We're going to follow one hydrogen atom in a thin oxide film. At 600 K, in hydrogen gas, it has left its molecule, entered the film and become a donor: it can hold its electron or release it into the conduction band. Now we cool the film, fast enough that the hydrogen stays in. The electrons still have time to settle at each temperature. What happens to our atom's electron?

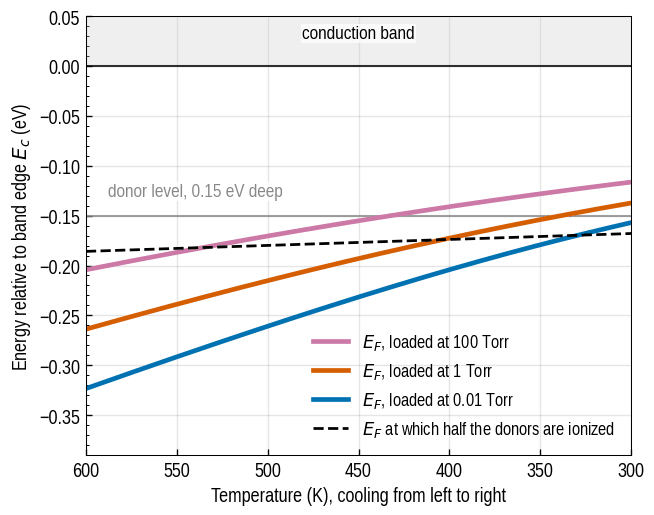

Our atom lives in the orange film, loaded at 1 Torr. Start at the left edge and measure how far the orange curve lies below the band edge: about 0.26 eV. Read that depth as a payoff. The band offers far more thermally accessible states than there are free electrons to fill them, and this freedom is worth $k_BT$ times the logarithm of the number of states per free electron. Here $k_B$ is Boltzmann's constant and $T$ the temperature.

The price of leaving is the grey line: 0.15 eV to escape the donor. There is also a small surcharge. A bound electron can have either spin, so staying home has some entropy of its own, worth $k_BT\ln 2$. Add it to the price and you get the dashed line. That's why the dashed line creeps up towards the grey one as we cool.

So compare orange with dashed. At 600 K, orange is deeper by about 0.078 eV, and $k_BT$ is 0.052 eV. The odds that our atom is ionized are therefore

$$
e^{0.078/0.052}\approx 4.5
$$

to one. Most of the time, its electron is away.

Now walk to the right with me. The payoff shrinks quickly, while the price hardly moves. Where orange meets dashed, our atom is as likely to be neutral as ionized. Drop your eye from that crossing to the axis: that is the temperature at which the balance tips. Keep going, and orange also crosses the grey line. There the energy price and the payoff cancel, leaving only the two spin choices, so the odds are two to one for neutral.

By the right edge, orange stands about 0.031 eV above dashed, with $k_BT$ now 0.026 eV. The odds have become more than three to one in favour of the electron being home. The atom hasn't left the film; it has largely stopped supplying a carrier.

Would it have fared better in another film? Follow the dashed line from left to right and note which colour it meets first. The film loaded at the highest pressure tips while it is still hottest. More free electrons share the band there, so each has fewer states to choose from, and freedom pays less. A hydrogen atom keeps its electron more readily when it has many hydrogen neighbours, even though this model includes no forces between them.

That crowding leaves a mark you can measure. At any one temperature, the vertical distance between two coloured curves, divided by $k_BT$, is the logarithm of the ratio of their free-electron densities. From pink to blue at 600 K, I read 0.12 eV: a factor of ten in electrons, from a factor of ten thousand in gas pressure. If both films kept all their free electrons, halving the temperature would halve that distance, to 0.06 eV. Look at the right edge: it's only about 0.04 eV. The factor of ten has become roughly five, because the crowded film has lost a larger share of its carriers.

The donor depth is a chosen value, and the calculation treats the donors as isolated, without electrical attraction or screening between the charges. So take the temperatures as those of a model, not of a particular oxide. But carry the distinction into the lab: the gas pressure during loading sets how much hydrogen goes in, and the cooling then decides how many of those atoms still give you an electron.